# Transition probabilities of a kink train: the Schütz determinant

## 1. Model and premises

I take a step on the growth surface of a model semiconductor crystal and divide it along its length into columns of width $\ell$, labelled by an integer $m$. The step carries $N$ kinks of the same sign at integer positions $x_1<x_2<\dots<x_N$, so that kink 1 is the rear of the train and kink $N$ is the leader. Measured from a reference row, the step has advanced in column $m$ by $h(m)$ atomic rows, where $h(m)$ is the number of kinks with $x_i\ge m$. Attaching one growth unit in column $x_i+1$ moves kink $i$ from $x_i$ to $x_i+1$, and I call this event a hop.

My premises are the following.

1. The step is infinitely long and $N$ is finite. Kinks are neither created nor destroyed, and growth units do not detach.
2. The motion is a continuous-time Markov process. Each kink attempts hops independently of the others at the same constant rate $\Gamma$. Both $\Gamma$ and $\ell$ are assumed parameters of the model.
3. Neighbouring columns differ by at most one row. An attempt that would put two kinks on the same site is therefore rejected.
4. At time $t=0$ the kinks stand at given sites $y_1<y_2<\dots<y_N$.

These rules define the totally asymmetric simple exclusion process (TASEP) on the infinite line. I use the dimensionless time $\tau=\Gamma t$, write $\mathbf x=(x_1,\dots,x_N)$, and denote by $\mathbf e_i$ the unit vector that raises $x_i$ by one. The set of strictly increasing integer $N$-tuples is $W$. The quantity I want is the probability $P(\mathbf x,\tau|\mathbf y)$ of finding the train at $\mathbf x\in W$, and I drop the arguments $\tau$ and $\mathbf y$ where they are fixed.

## 2. The master equation and its uniqueness

Let $\chi(\mathbf x)$ equal 1 on $W$ and 0 elsewhere. The configuration $\mathbf x$ is entered from $\mathbf x-\mathbf e_i$ if that configuration is allowed, and it is left towards $\mathbf x+\mathbf e_i$ if that one is allowed. Each of these transitions has unit rate in the time $\tau$, so for $\mathbf x\in W$

$$
\frac{\partial P(\mathbf x)}{\partial\tau}=\sum_{i=1}^N\Big[\chi(\mathbf x-\mathbf e_i)\,P(\mathbf x-\mathbf e_i)-\chi(\mathbf x+\mathbf e_i)\,P(\mathbf x)\Big]. \tag{1}
$$

Since no kink moves backwards, $P$ has three properties:

- (A) it satisfies (1) on $W$;
- (B) it vanishes at all times if $x_k<y_k$ for some $k$;
- (C) at $\tau=0$ it equals 1 for $\mathbf x=\mathbf y$ and 0 elsewhere on $W$.

I first show that these properties determine $P$. Let $\Delta$ be the difference of two functions that have all three. By (B) it is enough to consider configurations with $x_i\ge y_i$ for every $i$, and I sort these by the number of hops made, $S=\sum_i(x_i-y_i)\ge0$.

The gain terms in (1) refer either to configurations with $S-1$ hops or to configurations on which (B) makes $\Delta$ vanish. At $S=0$ all of them are of the second kind. Suppose that $\Delta$ vanishes on all levels below $S$. On level $S$, equation (1) then reduces to $\partial_\tau\Delta(\mathbf x)=-\nu(\mathbf x)\Delta(\mathbf x)$, where $\nu(\mathbf x)$ is the number of unblocked kinks. The initial value is zero by (C), so $\Delta(\mathbf x)=0$ at all times. By induction on $S$, any function with properties (A), (B) and (C) is the transition probability.

## 3. Exclusion as a contact condition

To remove the factors $\chi$, I look for a function $u$ defined on all of $\mathbb Z^N$ that obeys the equation of independent kinks,

$$
\frac{\partial u(\mathbf x)}{\partial\tau}=\sum_{i=1}^N\big[u(\mathbf x-\mathbf e_i)-u(\mathbf x)\big]. \tag{2}
$$

Its values outside $W$ are auxiliary quantities, which I am free to choose so that (2) reproduces (1) inside $W$.

Take $\mathbf x\in W$. The configuration $\mathbf x+\mathbf e_i$ lies outside $W$ if and only if $x_{i+1}=x_i+1$. The same condition decides whether $\mathbf x-\mathbf e_{i+1}$ lies outside $W$. Each pair of kinks in contact therefore removes two terms from (2): the loss term of the rear partner and the gain term of the front partner. The right side of (2) minus the right side of (1), both evaluated with $u$, is

$$
\sum_{i:\;x_{i+1}=x_i+1}\big[u(\mathbf x-\mathbf e_{i+1})-u(\mathbf x)\big].
$$

In $\mathbf x-\mathbf e_{i+1}$ the coordinates $i$ and $i+1$ coincide. Every bracket vanishes if I impose

$$
u(\dots,z,z,\dots)=u(\dots,z,z+1,\dots) \tag{3}
$$

on the coordinates $i$ and $i+1$, for $i=1,\dots,N-1$, for every integer $z$ and for all values of the other coordinates. A cluster of three or more kinks contributes one bracket for each adjacent pair, so it needs no further condition. A solution of (2) and (3), restricted to $W$, thus has property (A).

## 4. Bethe waves and the candidate determinant

Shifting $x$ to $x-1$ multiplies $w^x$ by $1/w$. Hence a product $\prod_j w_j^{x_j}e^{\tau\varepsilon(w_j)}$ solves (2) for any nonzero complex numbers $w_j$, with

$$
\varepsilon(w)=\frac1w-1 .
$$

Permuting the $w_j$ among the coordinates leaves the sum $\sum_j\varepsilon(w_j)$ unchanged. The Bethe superposition over all permutations $\sigma$ of $1,\dots,N$,

$$
\psi(\mathbf x)=e^{\tau\sum_j\varepsilon(w_j)}\sum_\sigma A_\sigma\prod_{i=1}^N w_{\sigma(i)}^{x_i},
$$

therefore solves (2) for any amplitudes $A_\sigma$.

To impose (3) on the coordinates $i$ and $i+1$, I write $\alpha=\sigma(i)$ and $\beta=\sigma(i+1)$, and I pair $\sigma$ with the permutation $\sigma'$ in which these two values are exchanged. In the difference of the two sides of (3), the term $\sigma$ contributes $A_\sigma(w_\alpha w_\beta)^z(1-w_\beta)$ and the term $\sigma'$ contributes $A_{\sigma'}(w_\alpha w_\beta)^z(1-w_\alpha)$. Both carry the same factor from the remaining coordinates, so they cancel if

$$
A_\sigma(1-w_\beta)+A_{\sigma'}(1-w_\alpha)=0. \tag{4}
$$

For $w_j\ne1$ I choose

$$
A_\sigma=\operatorname{sgn}\sigma\,\prod_{k=1}^N\big(1-w_{\sigma(k)}\big)^{\sigma(k)-k},
$$

which gives the identity permutation the amplitude 1. The factors $k=i$ and $k=i+1$ of $A_\sigma$ are $(1-w_\alpha)^{\alpha-i}(1-w_\beta)^{\beta-i-1}$, and those of $A_{\sigma'}$ are $(1-w_\beta)^{\beta-i}(1-w_\alpha)^{\alpha-i-1}$. After the multiplications in (4), both become $(1-w_\alpha)^{\alpha-i}(1-w_\beta)^{\beta-i}$. The other factors agree and the signs of $\sigma$ and $\sigma'$ are opposite, so (4) holds.

With these amplitudes the sum over $\sigma$ is the Leibniz expansion of a determinant:

$$
\psi(\mathbf x)=\det\Big[w_j^{x_i}\,(1-w_j)^{j-i}\,e^{\tau\varepsilon(w_j)}\Big]_{i,j=1}^N .
$$

Column $j$ depends on $w_j$ and on no other spectral variable. I multiply it by $w_j^{-y_j-1}/(2\pi\mathrm i)$ and integrate $w_j$ round the origin, a choice that turns the identity term at $\tau=0$ into $\prod_j\delta_{x_j,y_j}$. Because a determinant is linear in each column, the integrals act entry by entry. My candidate is therefore

$$
D(\mathbf x,\tau)=\det\big[F_{i-j}(x_i-y_j,\tau)\big]_{i,j=1}^N, \tag{5}
$$

where, for integers $n$ and $x$,

$$
F_n(x,\tau)=\oint_{|w|=r}\frac{dw}{2\pi\mathrm i}\;w^{x-1}(1-w)^{-n}\,e^{\tau(1/w-1)},\qquad 0<r<1. \tag{6}
$$

The circle is traversed anticlockwise. The condition $r<1$ leaves outside the pole that the integrand has at $w=1$ for $n>0$. By Cauchy's theorem the value does not depend on $r$ within the stated interval.

## 5. Properties of the functions $F_n$

**Series.** On the circle both expansions

$$
(1-w)^{-n}=\sum_{k\ge0}c_n(k)\,w^k,\qquad e^{\tau(1/w-1)}=\sum_{m\ge0}p_m\,w^{-m}
$$

converge absolutely and uniformly. Here $c_n(0)=1$ and $c_n(k)=n(n+1)\cdots(n+k-1)/k!$ for $k\ge1$, while $p_m=e^{-\tau}\tau^m/m!$ is the Poisson weight. I set $p_m=0$ for $m<0$. The integral picks out the terms with $m=x+k$, which gives

$$
F_n(x,\tau)=\sum_{k\ge0}c_n(k)\,p_{x+k}. \tag{7}
$$

In particular $F_0(x)=p_x$, $F_{-1}(x)=p_x-p_{x+1}$ and $F_1(x)=\sum_{m\ge x}p_m$, so that $F_1(x)=1$ for $x\le0$. For $x\ge0$ I use $(x+k)!=x!\,(x+1)\cdots(x+k)$ to write (7) as Kummer's confluent hypergeometric series,

$$
F_n(x,\tau)=p_x\;{}_1F_1(n;x+1;\tau). \tag{8}
$$

**Time derivative.** Differentiating (6) with respect to $\tau$ multiplies the integrand by $1/w-1$, so

$$
\partial_\tau F_n(x)=F_n(x-1)-F_n(x). \tag{9}
$$

**Difference rule.** Since $w^{x-1}-w^x=w^{x-1}(1-w)$, a difference in $x$ lowers the index by one:

$$
F_{n+1}(x)-F_{n+1}(x+1)=F_n(x). \tag{10}
$$

**Sums.** Summing (10) gives a telescoping series. At fixed $n$ and $\tau$ the integral (6) is bounded by a constant times $r^x$, so $F_n(x)\to0$ as $x\to+\infty$. For integers $a<b$ I obtain

$$
\sum_{x=a}^{b-1}F_n(x)=F_{n+1}(a)-F_{n+1}(b),\qquad \sum_{x=a}^{\infty}F_n(x)=F_{n+1}(a). \tag{11}
$$

**Zeros.** For $n\le0$ the factor $(1-w)^{-n}$ is a polynomial of degree $-n$, so the series (7) stops at $k=-n$. If also $x<n$, every index $x+k$ in it is negative. At all times, therefore,

$$
F_n(x,\tau)=0\qquad\text{for } n\le0 \text{ and } x<n. \tag{12}
$$

**Initial values.** At $\tau=0$ the Poisson weights are $p_m=\delta_{m,0}$. For every $n$, equation (7) then gives

$$
F_n(0,0)=1,\qquad F_n(x,0)=0\quad\text{for } x>0. \tag{13}
$$

## 6. Proof that the determinant is the transition probability

**Free equation.** The time derivative of $D$ is a sum of $N$ determinants, in the $i$-th of which row $i$ is differentiated. All entries of row $i$ depend on the same coordinate $x_i$, and no other row contains it. By (9) and linearity in that row, the $i$-th determinant equals $D(\mathbf x-\mathbf e_i)-D(\mathbf x)$. Hence $D$ satisfies (2).

**Contact condition.** The determinants $D(\dots,z,z,\dots)$ and $D(\dots,z,z+1,\dots)$ agree in all rows except row $i+1$. Their difference is a single determinant whose row $i+1$ has the entries

$$
F_{i+1-j}(z-y_j)-F_{i+1-j}(z+1-y_j)=F_{i-j}(z-y_j),
$$

where I used (10). These are the entries of row $i$. A determinant with two equal rows vanishes, so (3) holds, and by Section 3 the function $D$ has property (A).

**Support.** Let $\mathbf x\in W$ with $x_k<y_k$ for some $k$, and consider an entry with $i\le k\le j$. Strict ordering gives $x_i\le x_k-(k-i)$ and $y_j\ge y_k+(j-k)$. Subtracting,

$$
x_i-y_j\le(x_k-y_k)+(i-j)<i-j\le0 .
$$

By (12) this entry vanishes. The nonzero entries of the first $k$ rows are thus confined to the first $k-1$ columns. These $k$ rows lie in a space of dimension $k-1$ and are linearly dependent, so $D=0$. This is property (B).

**Initial condition.** Set $\tau=0$ and take $\mathbf x\in W$. If $x_1<y_1$, the determinant vanishes by (B). If $x_1>y_1$, then $x_i-y_1>0$ for every $i$, and the whole first column vanishes by (13). If $x_1=y_1$, the same equation makes the first column $(1,0,\dots,0)^{\mathsf T}$.

In the last case I expand along that column and am left with the minor $i,j\ge2$. The index $i-j$ is unchanged when both labels are lowered by one, so the minor is the determinant (5) for the $N-1$ kinks $2,\dots,N$. For a single kink, $F_0(x-y,0)=\delta_{x,y}$. Induction on $N$ gives $D(\mathbf x,0)=\prod_i\delta_{x_i,y_i}$, which is property (C).

**Result.** By the uniqueness shown in Section 2, under premises 1 to 4, for all $\mathbf x,\mathbf y\in W$ and $t\ge0$,

$$
\boxed{\,P(\mathbf x,t\,|\,\mathbf y)=\det\big[F_{i-j}(x_i-y_j,\Gamma t)\big]_{i,j=1}^N\,} \tag{14}
$$

with $F_n$ defined by (6). This is the Schütz determinant. The product of its diagonal entries, $\prod_i p_{x_i-y_i}$, is the transition probability of independent kinks, so the remaining permutations carry the whole effect of exclusion.

**Two kinks by hand.** For $\mathbf y=(0,1)$ I need $F_{-1}(-1)=-e^{-\tau}$, $F_1(1)=1-e^{-\tau}$ and $F_1(2)=1-(1+\tau)e^{-\tau}$. Equation (14) gives

$$
P(0,1)=e^{-2\tau}+e^{-\tau}\big(1-e^{-\tau}\big)=e^{-\tau},
$$

$$
P(0,2)=\tau e^{-2\tau}+e^{-\tau}\big[1-(1+\tau)e^{-\tau}\big]=e^{-\tau}-e^{-2\tau}.
$$

The first expression decays at unit rate, as it must when one of the two kinks is blocked. The second satisfies $\partial_\tau P(0,2)=P(0,1)-2P(0,2)$, which is (1) for that configuration.

## 7. The position of the rear kink

Column $a$ has received all $N$ rows when $x_1\ge a$. The probability of this event is

$$
Q(a)=\sum_{a\le x_1<x_2<\dots<x_N}P(\mathbf x).
$$

The terms are non-negative, so I may sum in the order $x_1,x_2,\dots,x_N$. At fixed $x_2$, the coordinate $x_1$ runs from $a$ to $x_2-1$, and (11) turns the first row of (14) into

$$
F_{2-j}(a-y_j)-F_{2-j}(x_2-y_j).
$$

The subtracted part is row 2 and drops out of the determinant. The first row is then independent of the remaining coordinates.

The same step repeats. Once $x_1,\dots,x_{k-1}$ have been summed, $x_k$ runs from $a+k-1$ to $x_{k+1}-1$, and row $k$ becomes

$$
F_{k+1-j}(a+k-1-y_j)-F_{k+1-j}(x_{k+1}-y_j).
$$

The subtracted part is row $k+1$ and again drops out. The last coordinate runs from $a+N-1$ to infinity, where the second formula in (11) applies. I obtain

$$
Q(a)=\det\big[F_{i-j+1}(a+i-1-y_j,\tau)\big]_{i,j=1}^N. \tag{15}
$$

Setting $a=y_1$ checks the normalisation. For $j>i$ the index $i-j+1$ is at most zero, and the argument is at most $i-j$, so the entry vanishes by (12). On the diagonal the index is 1 and the argument is at most zero, so the entry equals 1. The matrix is triangular with unit diagonal, and $Q(y_1)=1$.

The mean of a non-negative integer variable is the sum of its tail probabilities. The mean number of hops of the rear kink is therefore

$$
\langle x_1-y_1\rangle=\sum_{a>y_1}Q(a). \tag{16}
$$

The leader has no kink ahead of it, so its number of hops is Poisson distributed with mean $\tau$. The event $x_1\ge a$ implies $x_N\ge a+N-1$, which gives $Q(a)\le F_1(a+N-1-y_N)$. By (11), cutting off the sum (16) after the term $a=a_{\max}$ omits at most $F_2(a_{\max}+N-y_N)$.

## 8. Numerical illustration: three kinks starting in contact

I take $N=3$ and $\mathbf y=(0,1,2)$, with an assumed column width $\ell=$ 0.4 nm and an assumed attachment rate $\Gamma=$ 100 s$^{-1}$. The numbers that follow belong to this model step. I observe it at $t=$ 75 ms, so that $\tau=$ 7.50.

**One configuration.** For $\mathbf x=(2,3,4)$ every kink has made two hops and the train is again in contact. The entries of (14) are $F_{i-j}(2+i-j)$, and (8) gives the matrix

| | $j=1$ | $j=2$ | $j=3$ |
|---|---|---|---|
| $i=1$ | 0.01556 | −0.01141 | 0.007812 |
| $i=2$ | 0.9797 | 0.01556 | −0.01141 |
| $i=3$ | 4.526 | 0.9797 | 0.01556 |

Its determinant is $P(2,3,4)=$ 0.007889. Independent kinks would reach the same sites with the smaller probability $p_2^3=$ 3.76 × 10⁻⁶. Given that the leader has made two hops, the probability that both followers stand directly behind it is $P(2,3,4)/p_2=$ 0.507.

To check the determinant I use the ten configurations in $W$ with $y_i\le x_i\le y_i+2$. Their equations (1) form a closed linear system, because the gain terms refer to configurations further back. The matrix exponential of this system gives $P(2,3,4)=$ 0.007889, in agreement with (14).

**Completion of the columns.** Since $y_j=j-1$, the entries of (15) are $g_{i-j}$ with $g_k=F_{k+1}(a+k)$. Expanding the determinant,

$$
Q(a)=g_0^3-2g_0g_1g_{-1}+g_1^2g_{-2}+g_{-1}^2g_2-g_0g_2g_{-2}.
$$

For $a=1$ the series (7) gives $g_{-2}=-e^{-\tau}$, $g_{-1}=e^{-\tau}$, $g_0=1-e^{-\tau}$, $g_1=\tau-1+e^{-\tau}$ and $g_2=\tau^2/2-\tau+1-e^{-\tau}$. These combine to

$$
Q(1)=1-e^{-\tau}\Big(1+\tau+\frac{\tau^2}{2}\Big).
$$

This is the distribution function of a sum of three independent exponential waiting times of unit mean. It matches the premises, by which kinks 3, 2 and 1 must make their first hops in that order.

For $a\ge2$ all arguments are non-negative and I use (8). The table compares $Q(a)$ with $F_1(a)$, the probability that a lone kink starting at the origin has made at least $a$ hops.

| $a$ | Rear kink, $Q(a)$ | Lone kink, $F_1(a)$ |
|---|---|---|
| 1 | 0.9797 | 0.9994 |
| 2 | 0.8895 | 0.9953 |
| 3 | 0.7013 | 0.9797 |
| 4 | 0.4586 | 0.9409 |
| 5 | 0.2433 | 0.8679 |
| 6 | 0.1039 | 0.7586 |

**Mean advance.** Summing (16) up to $a_{\max}=25$ gives 3.42 hops for the rear kink, with an omitted remainder of at most $F_2(26)=$ 1.5 × 10⁻⁷. The rear kink thus advances on average by 1.37 nm, while the leader advances by $\ell\tau=$ 3 nm. Exclusion reduces the mean advance of the rear kink to a fraction 0.457 of that of a lone kink, and the mean length $\ell\langle x_3-x_1\rangle$ of the train grows from 0.80 nm to 2.43 nm.

Evaluating the sum (16) at each time up to $t=$ 75 ms shows how this lag builds up for the three kinks starting in contact, with $\ell=$ 0.4 nm and $\Gamma=$ 100 s$^{-1}$. The leader advances at the constant speed $\ell\Gamma$ of a lone kink, whereas the rear kink hardly moves at first, because it must wait for both kinks ahead of it to hop. It then gathers speed but remains slower than the leader, so the mean length of the train keeps growing, at a decreasing rate.

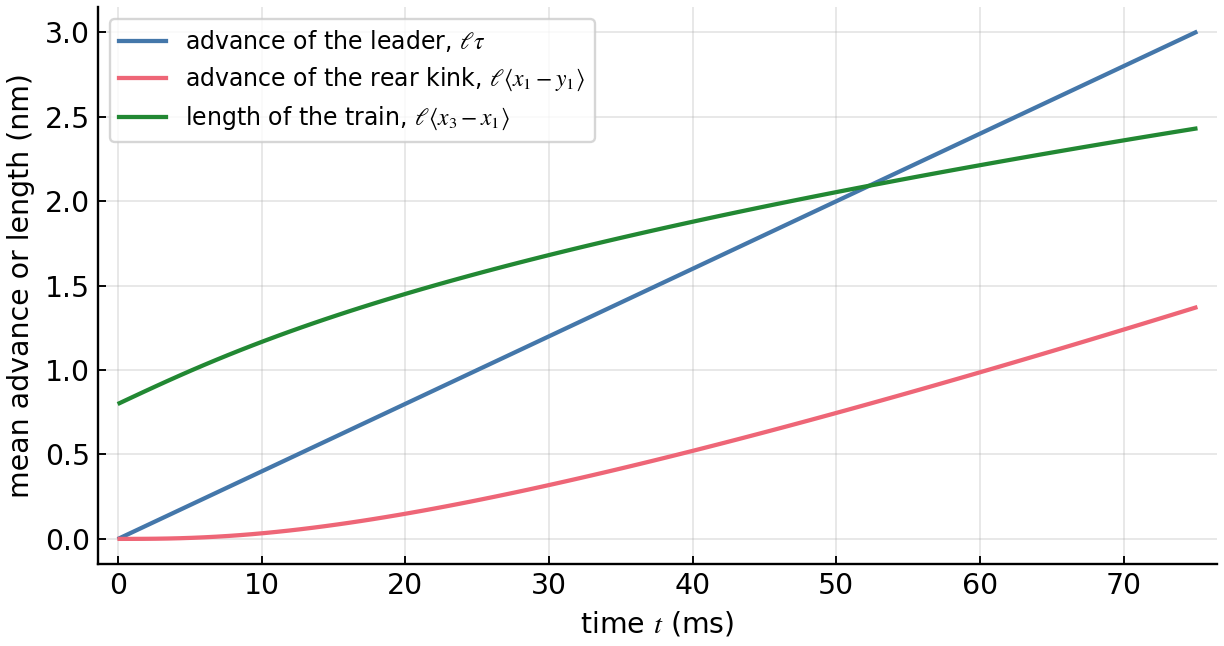

